# Reading a laser's resonance frequency against its output power

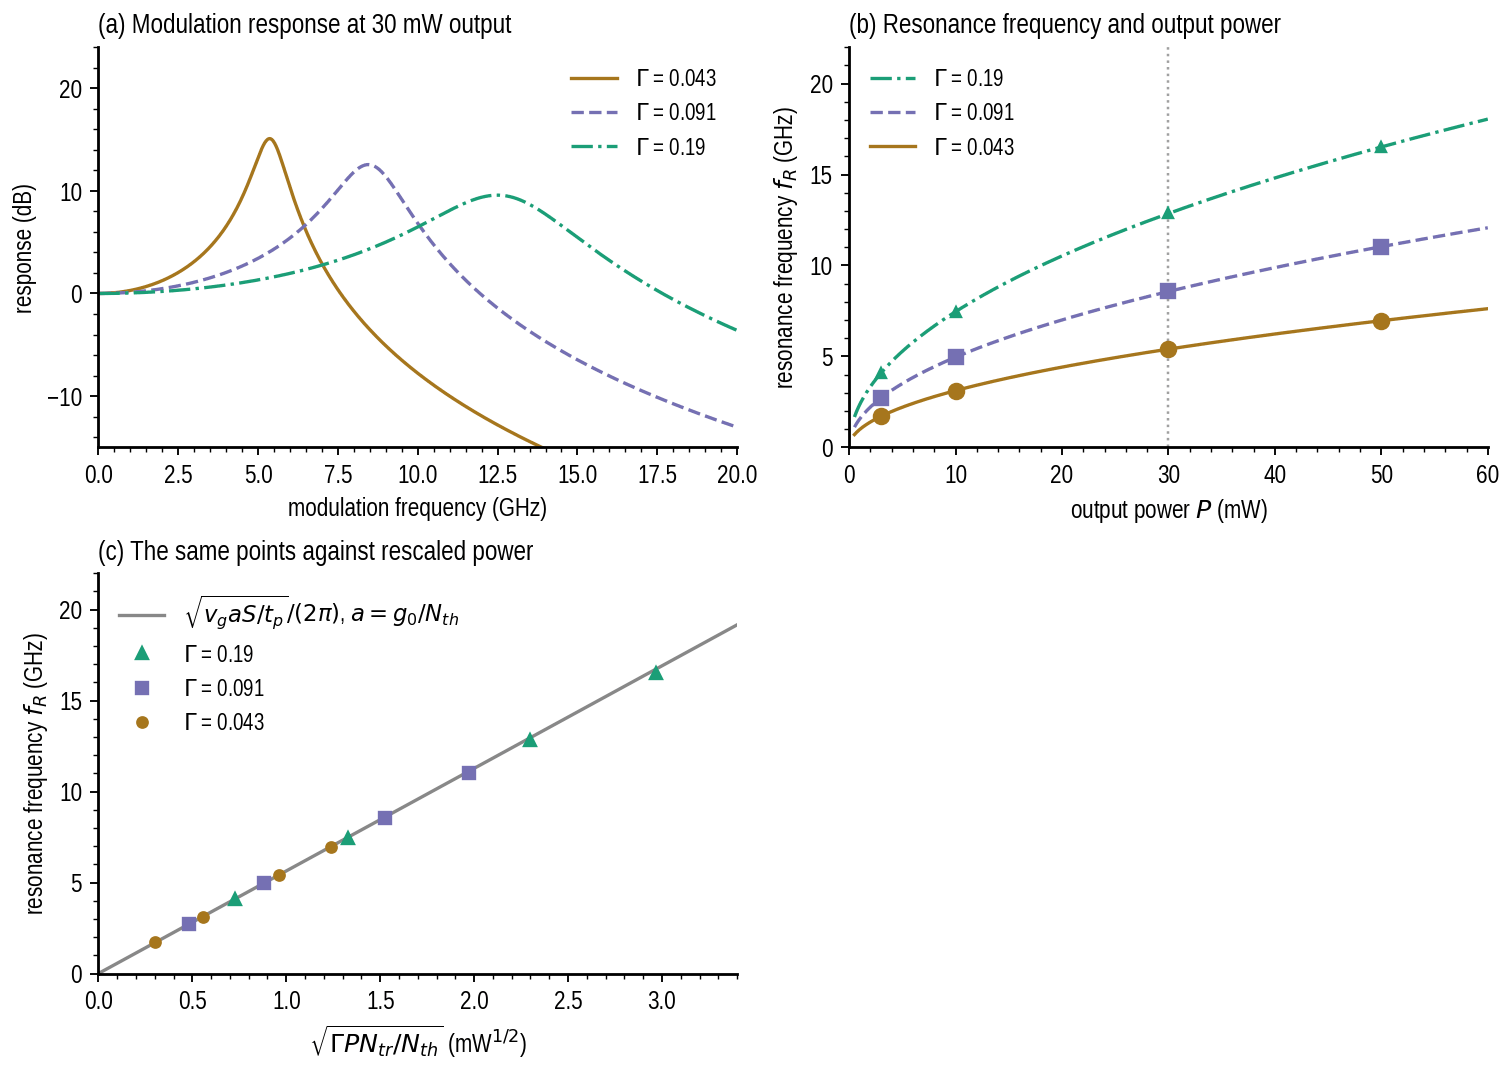

A power meter records a laser's output $P$. Its resonance frequency $f_R$ comes from a different experiment: modulate the drive current and see how strongly the light follows. These curves, from a rate-equation model of a semiconductor laser without heating or carrier transport, show what the two readings reveal together.

**1. Find the resonance.** In (a), each peak marks a resonance between carriers and photons. Damping pulls the peak slightly below $f_R$. You can see this for the green curve: compare its peak with the green triangle on the dotted line in (b).

**2. Compare at equal power.** The three lasers differ only in the confinement factor $\Gamma$, the share of the light that overlaps the gain region. On the dotted line in (b), read $f_R$ for the green triangle and the brown circle, then divide. You should get about 2.4.

**3. Account for the ratio.** With the photon lifetime fixed, $f_R^2$ is proportional to the photon density times the differential gain, which is the extra gain per added carrier. At equal power, the photon density is proportional to $\Gamma$. That alone gives

$$\sqrt{0.19/0.043}\approx 2.1.$$

The remaining factor in $f_R^2$ is

$$\frac{2.4^2}{0.19/0.043}\approx 1.3.$$

This belongs to the differential gain. Gain here grows as the logarithm of carrier density, so its slope varies as $1/N_{th}$, where $N_{th}$ is the carrier density at threshold. The brown laser therefore needs about 1.3 times as many carriers per volume to start lasing. A frequency and a power have given you a ratio of carrier densities.

**4. Test the explanation.** The horizontal axis of (c) combines $\Gamma$, $P$ and $N_{th}$; $N_{tr}$, the density at which the material becomes transparent, is the same for all three. If the accounting is right, the three families should merge, and they do. Now look at the last green triangle. It sits just under the line because gain compression, which the line leaves out, weakens the gain at high photon density.

The calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
